\section*{Two spinless particles at order $(Z\alpha)^4$: a wrong attempt and its repair}

The attempt below is \textbf{wrong}: one of its steps is false, and so is the level formula it reaches. The premises that precede it are sound. At each prompt, write down your answer before reading on.

\subsection*{Premises}

Set $\hbar=c=1$. Two distinguishable spinless point particles have masses $m_1,m_2$ and charges $-e,Ze$, with $Z\alpha\ll1$. They interact electromagnetically, and radiative corrections, including vacuum polarisation, are left out. In the centre-of-mass frame let $\mathbf r$ be their separation, $\hat{\mathbf r}=\mathbf r/r$ and $\mathbf p=-i\nabla$. Define
\begin{equation}
\mu=\frac{m_1m_2}{m_1+m_2},\qquad \eta=\frac{\mu^2}{m_1m_2},\qquad a=\frac{1}{\mu Z\alpha}.
\end{equation}
We start from the Breit Hamiltonian for spin zero, $H_0+H_4$, with $H_0=p^2/2\mu-Z\alpha/r$ and
\begin{equation}\label{eq:H4}
H_4=-\frac{p^4}{8}\left(\frac1{m_1^3}+\frac1{m_2^3}\right)-\frac{Z\alpha}{2m_1m_2}\,W,\qquad
W=p_i\,\frac{\delta_{ij}+\hat r_i\hat r_j}{r}\,p_j .
\end{equation}
Repeated indices are summed. The first term comes from expanding the kinetic energies. The second is the orbit-orbit term, due to the exchange of one transverse photon.

The eigenstates $\psi$ of $H_0$ have quantum numbers $n,l,m$ and energies $E_2=-\mu(Z\alpha)^2/2n^2$. Since $H_4$ is rotationally invariant, it is diagonal in $l$ and $m$ within a shell, and the first-order shift is $E_4=\langle H_4\rangle$. Here $\langle p^4\rangle$ means the squared norm of $p^2\psi$. We use the hydrogenic values
\begin{equation}\label{eq:moments}
\left\langle\frac1r\right\rangle=\frac1{n^2a},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{2}{(2l+1)n^3a^2},\qquad
|\psi(0)|^2=\frac{\delta_{l0}}{\pi n^3a^3},
\end{equation}
and, for $l\ge1$,
\begin{equation}\label{eq:r3}
\left\langle\frac1{r^3}\right\rangle=\frac{2}{l(l+1)(2l+1)n^3a^3}.
\end{equation}

\subsection*{The wrong attempt}

\textbf{Step 1: the kinetic term.}

\emph{Predict: how can $\langle p^4\rangle$ be found without differentiating $\psi$?}

The Schr\"odinger equation gives $p^2\psi=2\mu(E_2+Z\alpha/r)\psi$, so
\begin{equation}
\langle p^4\rangle=4\mu^2\left\langle\left(E_2+\frac{Z\alpha}{r}\right)^2\right\rangle
=\frac1{a^4}\left[\frac{8}{(2l+1)n^3}-\frac3{n^4}\right].
\end{equation}
With $m_1^{-3}+m_2^{-3}=(1-3\eta)/\mu^3$, the kinetic shift is
\begin{equation}\label{eq:kin}
E_{\rm kin}=\mu(Z\alpha)^4(1-3\eta)\left[\frac3{8n^4}-\frac1{(2l+1)n^3}\right].
\end{equation}

\textbf{Step 2: splitting the orbit-orbit term.} Its shift is
\begin{equation}\label{eq:oo}
E_{\rm oo}=-\tfrac12\,\eta\,\mu(Z\alpha)^4\,a^3\langle W\rangle .
\end{equation}
Letting the left momentum in $W$ act to the left gives
\begin{equation}\label{eq:direct}
\langle W\rangle=\int\frac{|\nabla\psi|^2+|\partial_r\psi|^2}{r}\,d^3r .
\end{equation}
The radial part $|\partial_r\psi|^2$ equals $|\nabla\psi|^2$ minus the angular part. In terms of the orbital angular momentum $\mathbf L$, therefore,
\begin{equation}\label{eq:split}
\langle W\rangle=2\left\langle p_i\frac1r\,p_i\right\rangle-\left\langle\frac{L^2}{r^3}\right\rangle .
\end{equation}

\emph{Predict: what is the last term for an $s$ state?}

It is zero, because an $s$ state has no angular gradient. Combining this with \eqref{eq:r3},
\begin{equation}\label{eq:ang}
a^3\left\langle\frac{L^2}{r^3}\right\rangle=\frac{2}{(2l+1)n^3}-\frac{2\delta_{l0}}{n^3}.
\end{equation}

\textbf{Step 3: reordering.} For a function $f(\mathbf r)$, the double commutator $[p_i,[p_i,f]]=-\nabla^2f$ can be rearranged to
\begin{equation}\label{eq:order}
p_i\,f\,p_i=\tfrac12\{p^2,f\}+\tfrac12(\nabla^2f),
\end{equation}
where the braces denote the anticommutator. The attempt argues that $1/r$ solves Laplace's equation, and writes
\begin{equation}\label{eq:bad}
p_i\frac1r\,p_i=\frac12\left\{p^2,\frac1r\right\}\qquad\text{(wrong)}.
\end{equation}
The Schr\"odinger equation and \eqref{eq:moments} give
\begin{equation}\label{eq:anti}
\left\langle\left\{p^2,\frac1r\right\}\right\rangle
=4\mu\left\langle\frac{E_2}{r}+\frac{Z\alpha}{r^2}\right\rangle
=\frac1{a^3}\left[\frac8{(2l+1)n^3}-\frac2{n^4}\right],
\end{equation}
so that \eqref{eq:split} becomes
\begin{equation}\label{eq:Wbad}
a^3\langle W\rangle=\frac6{(2l+1)n^3}-\frac2{n^4}+\frac{2\delta_{l0}}{n^3}\qquad\text{(wrong)}.
\end{equation}

\textbf{Step 4: the sum.}

\emph{Predict: does a term in $\eta/(2l+1)$ survive in $E_{\rm kin}+E_{\rm oo}$?}

None does: its coefficients in \eqref{eq:kin} and \eqref{eq:oo} are $+3/n^3$ and $-3/n^3$. The coefficients of $\eta/n^4$ add to $-9/8+1=-1/8$. The attempt ends with
\begin{equation}\label{eq:Ebad}
E_4^{\rm wrong}=\mu(Z\alpha)^4\left[\frac{3-\eta}{8n^4}-\frac1{(2l+1)n^3}-\frac{\eta\,\delta_{l0}}{n^3}\right].
\end{equation}

\subsection*{The symptom}

\emph{Predict: can the limit $m_2\to\infty$ expose the mistake?}

For $Z\alpha<1/2$ the Klein--Gordon levels in a fixed Coulomb field are
\begin{equation}
E_{\rm KG}=m_1\left[1+\frac{(Z\alpha)^2}{\left(n-l-\frac12+\sqrt{(l+\frac12)^2-(Z\alpha)^2}\right)^2}\right]^{-1/2}.
\end{equation}
Their term of fourth order in $Z\alpha$ is
\begin{equation}\label{eq:KG}
m_1(Z\alpha)^4\left[\frac3{8n^4}-\frac1{(2l+1)n^3}\right].
\end{equation}
As $m_2\to\infty$, $\mu\to m_1$ and $\eta\to0$, so \eqref{eq:Ebad} passes this test. The limit removes the whole orbit-orbit term and cannot check it. We need a test of $\langle W\rangle$ itself.

\emph{Predict: what does the unreordered integral \eqref{eq:direct} give for the ground state?}

With $\psi\propto e^{-r/a}$, both $|\nabla\psi|^2$ and $|\partial_r\psi|^2$ equal $|\psi|^2/a^2$. Hence
\begin{equation}\label{eq:test}
a^3\langle W\rangle_{1s}=2a\left\langle\frac1r\right\rangle=2 .
\end{equation}
Equation \eqref{eq:Wbad} gives $6-2+2=6$. This is the symptom: one operator in one state has acquired two expectation values, $2$ and $6$.

For the $2p$ state, whose radial function is proportional to $re^{-r/2a}$, both \eqref{eq:direct} and \eqref{eq:Wbad} give $a^3\langle W\rangle=1/8$. The attempt fails for a state that is nonzero at the origin and succeeds for one that vanishes there.

\subsection*{The faulty line}

\emph{Predict: which statement in Step 3 fails at $r=0$?}

The function $1/r$ solves Laplace's equation for $r>0$, but as a distribution it obeys $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. The faulty line is \eqref{eq:bad}, which has lost this contact term. Equation \eqref{eq:order} requires
\begin{equation}\label{eq:good}
p_i\frac1r\,p_i=\frac12\left\{p^2,\frac1r\right\}-2\pi\delta^3(\mathbf r).
\end{equation}

The same term follows from ordinary integrals. For $\rho=|\psi|^2$,
\begin{equation}\label{eq:rho}
|\nabla\psi|^2=\mathrm{Re}\,(\psi^*p^2\psi)+\tfrac12\nabla^2\rho .
\end{equation}
Divide by $r$ and integrate outside a sphere of radius $\epsilon$. Since $\partial_r\rho$ is bounded, Green's second identity gives
\begin{equation}
\int_{r>\epsilon}\frac{\nabla^2\rho}{r}\,d^3r
=-\oint_{r=\epsilon}\left(\rho+\epsilon\,\partial_r\rho\right)d\Omega
\;\longrightarrow\;-4\pi\rho(0)\qquad(\epsilon\to0).
\end{equation}
With the factor $1/2$ in \eqref{eq:rho}, this is the expectation value of the contact term in \eqref{eq:good}.

\subsection*{The mended derivation}

\emph{Predict: does the restored term cancel the $\delta_{l0}$ in \eqref{eq:Wbad}, or reverse its sign?}

Steps 1 and 2 stand. Inserting \eqref{eq:good} in \eqref{eq:split} gives
\begin{equation}
\langle W\rangle=\left\langle\left\{p^2,\frac1r\right\}\right\rangle-\left\langle\frac{L^2}{r^3}\right\rangle-4\pi|\psi(0)|^2 .
\end{equation}
By \eqref{eq:moments}, the new term adds $-4\delta_{l0}/n^3$ to $a^3\langle W\rangle$. It outweighs the $+2\delta_{l0}/n^3$ that came from \eqref{eq:ang} and reverses the sign:
\begin{equation}\label{eq:Wgood}
a^3\langle W\rangle=\frac6{(2l+1)n^3}-\frac2{n^4}-\frac{2\delta_{l0}}{n^3}.
\end{equation}
The ground state now gives $6-2-2=2$, in agreement with \eqref{eq:test}. Adding \eqref{eq:kin} and \eqref{eq:oo} and writing out $\eta$ yields the correct shift for any mass ratio:
\begin{equation}\label{eq:E4}
E_4=(Z\alpha)^4\mu^3\left\{\frac1{8n^4}\left(\frac3{\mu^2}-\frac1{m_1m_2}\right)-\frac1{\mu^2(2l+1)n^3}+\frac{\delta_{l0}}{m_1m_2\,n^3}\right\}.
\end{equation}
It tends to the Klein--Gordon term \eqref{eq:KG} as $m_2\to\infty$. The error of the attempt is
\begin{equation}\label{eq:err}
E_4^{\rm wrong}-E_4=-\frac{2\eta\,\mu(Z\alpha)^4}{n^3}\,\delta_{l0}.
\end{equation}

\subsection*{The size of the error in kaonic oxygen-16}

Model the atom as two spinless points obeying \eqref{eq:H4}, with no strong interaction and no electrons. Take an assumed kaon rest energy of 500 MeV, a nuclear mass of 16 amu and $Z=8$. All the numbers below belong to this model. The reduced mass is 484 MeV, $\eta=0.0314$, and the energy scale is $\mu(Z\alpha)^4=5.62$ keV.

\emph{Predict: which circular states, those with $l=n-1$, are affected?}

Equation \eqref{eq:err} vanishes unless $l=0$, which for a circular state means $n=1$.

\begin{center}
\begin{tabular}{lrrr}
State & $E_2$ (keV) & $E_4$ (eV) & $E_4^{\rm wrong}$ (eV)\\
\hline
$1s$ & $-824.4$ & $-3357.5$ & $-3710.4$\\
$2p$ & $-206.1$ & $-103.8$ & $-103.8$\\
$3d$ & $-91.6$ & $-15.9$ & $-15.9$\\
$4f$ & $-51.5$ & $-4.4$ & $-4.4$
\end{tabular}
\end{center}

The attempt puts the $1s$ level too low by 353 eV, which is 10.5\% of $|E_4|$. The recoil part of the $1s$ shift, defined as the part proportional to $\eta$ at fixed $\mu$, comes out with the wrong sign. It should be $\frac78\eta\mu(Z\alpha)^4=154$ eV, whereas the attempt gives $-\frac98\eta\mu(Z\alpha)^4=-199$ eV.

\emph{Predict: which intervals between neighbouring circular levels reveal the slip?}

The $2p$--$1s$ interval does: computed from $E_2+E_4$, it is 621.53 keV, and the attempt raises it to 621.88 keV. The intervals $3d$--$2p$, $4f$--$3d$ and all higher ones join states with $\psi(0)=0$, so they are the same with or without the contact term.

The correct $1s$ shift \eqref{eq:E4} is compared with the attempt \eqref{eq:Ebad} in the figure, in units of $\mu(Z\alpha)^4$ and as a function of $m_2/m_1$, with kaonic oxygen marked at $m_2/m_1=29.8$. The two curves lie on opposite sides of the Klein--Gordon value $-5/8$, and their separation $2\eta$ is largest for equal masses, where it reaches $1/2$. Both approach that value as $m_2\to\infty$, which is why this limit could not expose the mistake.

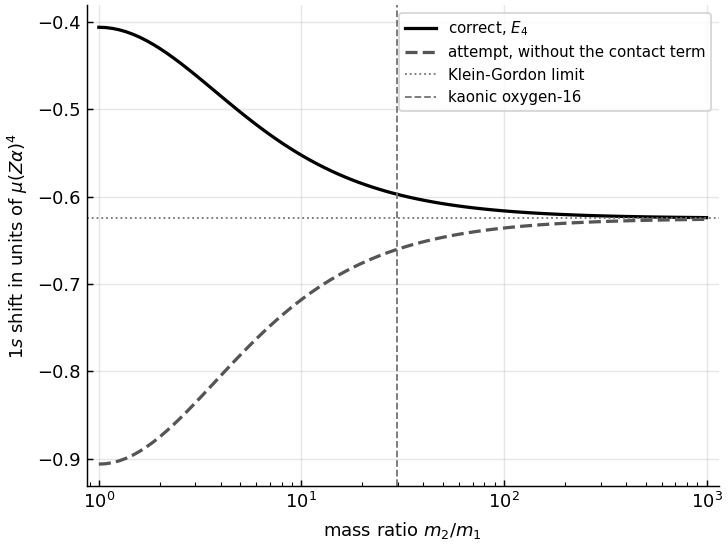

